\section*{Premises and sign conventions}

I want the tilt angle at which a coherently strained InGaN well on semipolar GaN has no piezoelectric polarisation along its growth normal. I take the crystal axes $x,y,z$ with $z$ along the polar $+c$ direction, and I count polarisation as positive along $+z$. The growth normal is the unit vector
\begin{equation}
\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\qquad 0\le\theta\le\frac{\pi}{2},
\label{eq:n}
\end{equation}
so that $\theta=0$ is growth along $+c$ and $\theta=\pi/2$ is a nonpolar orientation. The azimuth $\varphi$ stays free for now. I shall find out from the algebra whether it matters.

My premises are these.

\begin{enumerate}
\item The relaxed well crystal is a uniformly enlarged copy of the GaN crystal: its lattice lengths along $a$ and along $c$ both exceed those of GaN by the same fraction $m$. The two crystals have parallel axes. This is what I mean by equal misfit.
\item The well is coherent. Each lattice vector lying in the interface is deformed to the length and direction of its GaN counterpart. The GaN itself is unstrained.
\item The top of the well carries no elastic traction, and the strain is homogeneous.
\item Elasticity is linear and isotropic, with Lamé constants $\lambda$ and $\mu$ and Poisson ratio $\nu$, where $\mu>0$ and $-1<\nu<1/2$. The stress that an electric field produces through the converse piezoelectric effect is left out of the model.
\item The piezoelectric polarisation is linear in strain and has the form allowed by the wurtzite point group $C_{6v}$. Strain is measured from the relaxed well crystal.
\end{enumerate}

Elasticity is thus isotropic while the piezoelectric response is not. The direction of the $c$ axis enters through premise 5 alone.

\section*{Step 1: the strain}

Let $\mathbf t$ be a vector in the interface plane of the relaxed well. Its GaN counterpart is $\mathbf t/(1+m)$. The displacement gradient $H$ must therefore satisfy
\begin{equation}
H\mathbf t=\eta\,\mathbf t,\qquad \eta=\frac{1}{1+m}-1=-\frac{m}{1+m},\qquad \mathbf t\cdot\mathbf n=0 .
\label{eq:eta}
\end{equation}
For $m>0$ the in-plane strain $\eta$ is negative, which is compression.

Coherence says nothing about what $H$ does to $\mathbf n$. I call that unknown vector $\mathbf g=H\mathbf n$. Then
\begin{equation}
H=\eta\,(1-\mathbf n\mathbf n^{T})+\mathbf g\,\mathbf n^{T},
\end{equation}
and the strain is its symmetric part,
\begin{equation}
\epsilon=\eta\,(1-\mathbf n\mathbf n^{T})+\tfrac12\left(\mathbf g\,\mathbf n^{T}+\mathbf n\,\mathbf g^{T}\right).
\end{equation}

The three components of $\mathbf g$ follow from the three components of the traction condition. With $g_n=\mathbf g\cdot\mathbf n$ I need
\begin{equation}
\operatorname{tr}\epsilon=2\eta+g_n,\qquad
\epsilon\,\mathbf n=\tfrac12\left(\mathbf g+g_n\mathbf n\right).
\end{equation}
The isotropic law $\sigma=\lambda\,(\operatorname{tr}\epsilon)\,1+2\mu\,\epsilon$ then gives
\begin{equation}
\sigma\mathbf n=\lambda\,(2\eta+g_n)\,\mathbf n+\mu\left(\mathbf g+g_n\mathbf n\right)=0 .
\label{eq:traction}
\end{equation}

I split this into its parts across and along $\mathbf n$. The part across $\mathbf n$ is $\mu\,\mathbf g_\parallel=0$. Since $\mu>0$, the vector $\mathbf g$ has no in-plane part, so there is no shear in the frame of the layer. It also follows that $H$ is symmetric, so the deformation has no rotation part. The angle $\theta$ denotes the tilt in the relaxed well crystal, which equals that in GaN because the axes are parallel.

The part along $\mathbf n$ is
\begin{equation}
\lambda\,(2\eta+g_n)+2\mu\,g_n=0
\quad\Longrightarrow\quad
g_n=-\frac{2\lambda}{\lambda+2\mu}\,\eta .
\end{equation}
To bring in the Poisson ratio I insert $\lambda=2\mu\nu/(1-2\nu)$. This gives $\lambda+2\mu=2\mu(1-\nu)/(1-2\nu)$, and hence
\begin{equation}
g_n=-r\,\eta,\qquad r=\frac{2\nu}{1-\nu}.
\label{eq:r}
\end{equation}
The whole strain tensor becomes
\begin{equation}
\epsilon=\eta\left[\,1-(1+r)\,\mathbf n\mathbf n^{T}\right].
\label{eq:strain}
\end{equation}
I note for later that
\begin{equation}
1+r=\frac{1+\nu}{1-\nu}>0
\end{equation}
in the stated range of $\nu$.

\section*{Step 2: strain components on the crystal axes}

The piezoelectric coefficients refer to the crystal axes, so I read off the components of \eqref{eq:strain} there. I abbreviate $s=\sin\theta$ and $c=\cos\theta$:
\begin{align}
\epsilon_{xx}&=\eta\left[1-(1+r)s^2\cos^2\varphi\right], &
\epsilon_{yy}&=\eta\left[1-(1+r)s^2\sin^2\varphi\right],\\
\epsilon_{zz}&=\eta\left[1-(1+r)c^2\right], &
\epsilon_{xz}&=-\eta(1+r)\,s\,c\cos\varphi,\\
\epsilon_{yz}&=-\eta(1+r)\,s\,c\sin\varphi .
\end{align}
The component $\epsilon_{xy}$ is in general nonzero too, but it does not enter the polarisation of a wurtzite crystal, as the next step shows. The sum I shall need is free of $\varphi$:
\begin{equation}
\epsilon_{xx}+\epsilon_{yy}=\eta\left[2-(1+r)s^2\right].
\end{equation}

The layer has no shear in its own frame, yet $\epsilon_{xz}$ and $\epsilon_{yz}$ do not both vanish on the crystal axes when $0<\theta<\pi/2$ and $\eta\neq0$. The coefficient $e_{15}$ therefore takes part at semipolar orientations.

\section*{Step 3: the polarisation along the normal}

For point group $C_{6v}$ the independent coefficients are $e_{31}$, $e_{33}$ and $e_{15}$. With tensor shear strains, for which the engineering shear is $2\epsilon_{xz}$, the polarisation is
\begin{align}
P_x&=2e_{15}\,\epsilon_{xz},\qquad P_y=2e_{15}\,\epsilon_{yz},\label{eq:px}\\
P_z&=e_{31}\,(\epsilon_{xx}+\epsilon_{yy})+e_{33}\,\epsilon_{zz}.\label{eq:pz}
\end{align}
The factor 2 in \eqref{eq:px} belongs to this convention. Dropping it would halve the weight of $e_{15}$ in the final angle.

I project on $\mathbf n$. The two transverse components combine through $\cos^2\varphi+\sin^2\varphi=1$:
\begin{equation}
P_x n_x+P_y n_y=-2e_{15}\,\eta\,(1+r)\,s^2c .
\end{equation}
The axial component contributes
\begin{equation}
P_z n_z=\eta\,c\left\{e_{31}\left[2-(1+r)s^2\right]+e_{33}\left[1-(1+r)c^2\right]\right\}.
\end{equation}
In the last bracket I replace $c^2$ by $1-s^2$, which turns it into $-r+(1+r)s^2$. Adding the two contributions and collecting the powers of $s$, I obtain
\begin{equation}
P_n=\eta\cos\theta\left[A-B\sin^2\theta\right],
\label{eq:pn}
\end{equation}
with
\begin{equation}
A=2e_{31}-r\,e_{33},\qquad
B=(1+r)\,(e_{31}+2e_{15}-e_{33}).
\label{eq:ab}
\end{equation}
The azimuth has dropped out. Within these premises, all planes with the same tilt from $c$ have the same normal piezoelectric polarisation.

Two limits check the bookkeeping. At $\theta=0$ the result is $P_n=\eta\,(2e_{31}-r\,e_{33})$, which is what \eqref{eq:pz} gives directly for in-plane strain $\eta$ and axial strain $-r\eta$. If I formally set $r=-1$ in \eqref{eq:strain}, the strain is a pure dilation $\eta\,1$. The polarisation must then be the axial vector of length $\eta\,(2e_{31}+e_{33})$, whose projection is that length times $\cos\theta$. Formula \eqref{eq:pn} agrees, because $B=0$ and $A=2e_{31}+e_{33}$ there.

\section*{Step 4: the zeros}

For $\eta\neq0$ the product \eqref{eq:pn} vanishes when one of its two factors does. The factor $\cos\theta$ vanishes at $\theta=\pi/2$, whatever the coefficients are. The bracket vanishes, for $B\neq0$, at
\begin{equation}
\boxed{\;\sin^2\theta_0=\frac{A}{B}=\frac{2e_{31}-r\,e_{33}}{(1+r)\,(e_{31}+2e_{15}-e_{33})}\;}
\label{eq:result}
\end{equation}
provided that the right-hand side lies between 0 and 1. Because $\sin^2\theta$ rises monotonically from 0 to 1 over the range in \eqref{eq:n}, there is then exactly one such angle.

The misfit has cancelled. Its size and sign set the magnitude and sign of $P_n$, but not the position of the zero, as long as the coefficients and $\nu$ are held fixed.

I also want a condition for a semipolar zero that does not require the quotient. The bracket in \eqref{eq:pn} is linear in $\sin^2\theta$. It equals $A$ at $\theta=0$, and at $\theta=\pi/2$ it equals
\begin{equation}
A-B=(1-r)\,e_{31}+e_{33}-2(1+r)\,e_{15}.
\end{equation}
A linear function has a zero strictly inside an interval if and only if its end values have opposite signs. The condition is therefore
\begin{equation}
A\,(A-B)<0 .
\label{eq:exist}
\end{equation}
Suppose that $A<0$, as happens for $e_{31}<0$, $e_{33}>0$ and $\nu>0$. Then \eqref{eq:exist} demands $A-B>0$. Since $1+r>0$, I can solve this for $e_{15}$ without reversing the inequality by accident:
\begin{equation}
e_{15}<e_{15}^{*}=\frac{(1-r)\,e_{31}+e_{33}}{2(1+r)} .
\label{eq:crit}
\end{equation}
When $e_{15}$ rises to $e_{15}^{*}$ the semipolar zero moves into $\theta=\pi/2$ and merges with the nonpolar one. Above $e_{15}^{*}$ there is no semipolar zero.

The remaining special cases are short. If $A=0$ and $B\neq0$, the zero sits at $\theta=0$. If $B=0$ and $A\neq0$, only the nonpolar zero remains. If both vanish, $P_n$ is zero at every tilt.

\section*{Step 5: the curve around the zero}

When the semipolar zero exists, I can write $A=B\sin^2\theta_0$ in \eqref{eq:pn} and find the compact form
\begin{equation}
P_n(\theta)=\eta B\cos\theta\left(\cos^2\theta-\cos^2\theta_0\right).
\label{eq:compact}
\end{equation}
The last factor changes sign at $\theta_0$, so the normal polarisation points in opposite directions on the two sides.

For the effect of a small miscut I need the slope. At $\theta_0$ the derivative of the vanishing factor is all that survives:
\begin{equation}
\left.\frac{dP_n}{d\theta}\right|_{\theta_0}=-2\eta B\,\sin\theta_0\cos^2\theta_0 .
\label{eq:slope}
\end{equation}

Between $\theta_0$ and $\pi/2$ the polarisation leaves zero and returns to it, so it has an extremum there. With $u=\cos\theta$ the function is $\eta B\,(u^3-u\cos^2\theta_0)$, and setting its derivative with respect to $u$ to zero gives
\begin{equation}
\cos^2\theta_1=\tfrac13\cos^2\theta_0,\qquad
P_n(\theta_1)=-\frac{2}{3\sqrt3}\,\eta B\cos^3\theta_0 .
\label{eq:ext}
\end{equation}

The angle also responds to the coefficients. Differentiating \eqref{eq:result} with respect to $e_{15}$ gives
\begin{equation}
2\sin\theta_0\cos\theta_0\,\frac{\partial\theta_0}{\partial e_{15}}
=-\frac{2\sin^2\theta_0}{e_{31}+2e_{15}-e_{33}},
\end{equation}
and therefore
\begin{equation}
\frac{\partial\theta_0}{\partial e_{15}}=-\frac{\tan\theta_0}{e_{31}+2e_{15}-e_{33}} .
\label{eq:sens}
\end{equation}

\section*{Step 6: what does not vanish}

At $\theta_0$ the normal component is zero, but the vector $\mathbf P$ need not be. I take $\varphi=0$ and the in-plane unit vector $\mathbf t=(\cos\theta,0,-\sin\theta)$. From $P_xs+P_zc=0$ I have $P_z=-P_xs/c$, so
\begin{equation}
\mathbf P\cdot\mathbf t=P_xc-P_zs=\frac{P_x}{c}=-2e_{15}\,(1+r)\,\eta\sin\theta_0 .
\label{eq:inplane}
\end{equation}
This component is uniform and parallel to the interfaces. It gives no bound charge in a laterally infinite well, because its divergence is zero and it has no projection on the interface normal.

The piezoelectric bound charge per area is $+P_n$ on the upper face of the well and $-P_n$ on the lower face, since the unstrained GaN contributes none. Both vanish at $\theta_0$.

The spontaneous polarisation is a separate term. Let its axial value in the well exceed that in GaN by $\Delta P_{\mathrm{sp}}$. The charge on the upper face is then $P_n+\Delta P_{\mathrm{sp}}\cos\theta$, and its semipolar zero obeys
\begin{equation}
\sin^2\theta_{\mathrm{tot}}=\sin^2\theta_0+\frac{\Delta P_{\mathrm{sp}}}{\eta B},
\end{equation}
if this lies between 0 and 1. So the angle of vanishing piezoelectric polarisation and the angle of vanishing total interface charge differ whenever $\Delta P_{\mathrm{sp}}\neq0$. The second angle does depend on the misfit.

\section*{Numerical illustration: a model InGaN well}

I treat a model well on semipolar GaN. All its parameters are assumed: a misfit $m=0.02$, a Poisson ratio $\nu=0.2$, and the coefficients $e_{31}=-0.4$, $e_{33}=0.8$ and $e_{15}=-0.3$, each in C/m$^2$. The results belong to this model.

From \eqref{eq:eta} and \eqref{eq:r} I get $\eta=-0.0196$ and $r=0.500$. The two combinations in \eqref{eq:ab} are $A=-1.20$ C/m$^2$ and $B=-2.70$ C/m$^2$. Their quotient is
\begin{equation}
\sin^2\theta_0=0.444,\qquad \theta_0=41.8^\circ .
\end{equation}
The existence condition is met: the critical value from \eqref{eq:crit} is $e_{15}^{*}=0.200$ C/m$^2$, and the assumed $e_{15}$ lies below it.

Step 4, the search for the zeros, is illustrated by plotting $P_n$ against the tilt for the assumed $e_{15}$, for $e_{15}=0$ and for $e_{15}=e_{15}^{*}$, with $m=0.02$, $\nu=0.2$, $e_{31}=-0.4$ C/m$^2$ and $e_{33}=0.8$ C/m$^2$ held fixed. All three curves start from the same value at $\theta=0$, but the semipolar zero moves to larger tilt as $e_{15}$ rises. At $e_{15}^{*}$ it has merged with the nonpolar zero at $\theta=\pi/2$, and the reversal of sign is gone.

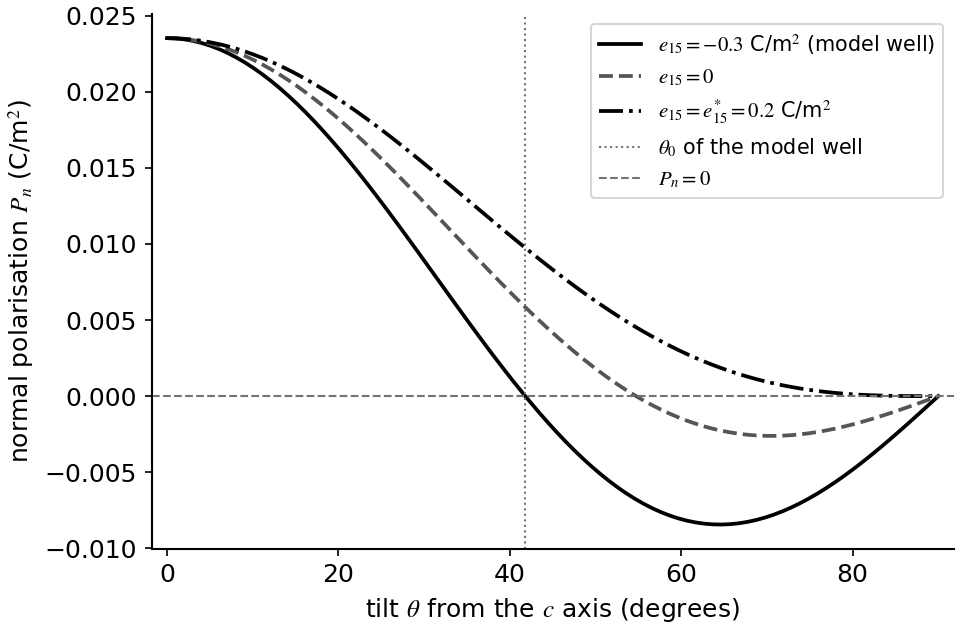

To see what the tilt removes, I compare with growth along $+c$. There $P_n=\eta A=0.0235$ C/m$^2$, which corresponds to $0.147$ elementary charges per nm$^2$ on each face. Beyond $\theta_0$ the sign is reversed, and the extremum \eqref{eq:ext} lies at $\theta_1=64.5^\circ$ with $P_n=-0.00844$ C/m$^2$.

A miscut of one degree from $\theta_0$ brings back, by the linear estimate \eqref{eq:slope}, a face charge of magnitude $0.00427$ elementary charges per nm$^2$. The sensitivity \eqref{eq:sens} is $28.5$ degrees per C/m$^2$ of change in $e_{15}$; its positive sign means that a less negative $e_{15}$ moves the zero to a larger tilt. The in-plane polarisation left at $\theta_0$ is $-0.0118$ C/m$^2$ along $\mathbf t$.

For this model well, the normal piezoelectric polarisation therefore vanishes at a tilt of $41.8^\circ$ from the $c$ axis, and again at the nonpolar orientation $\theta=\pi/2$.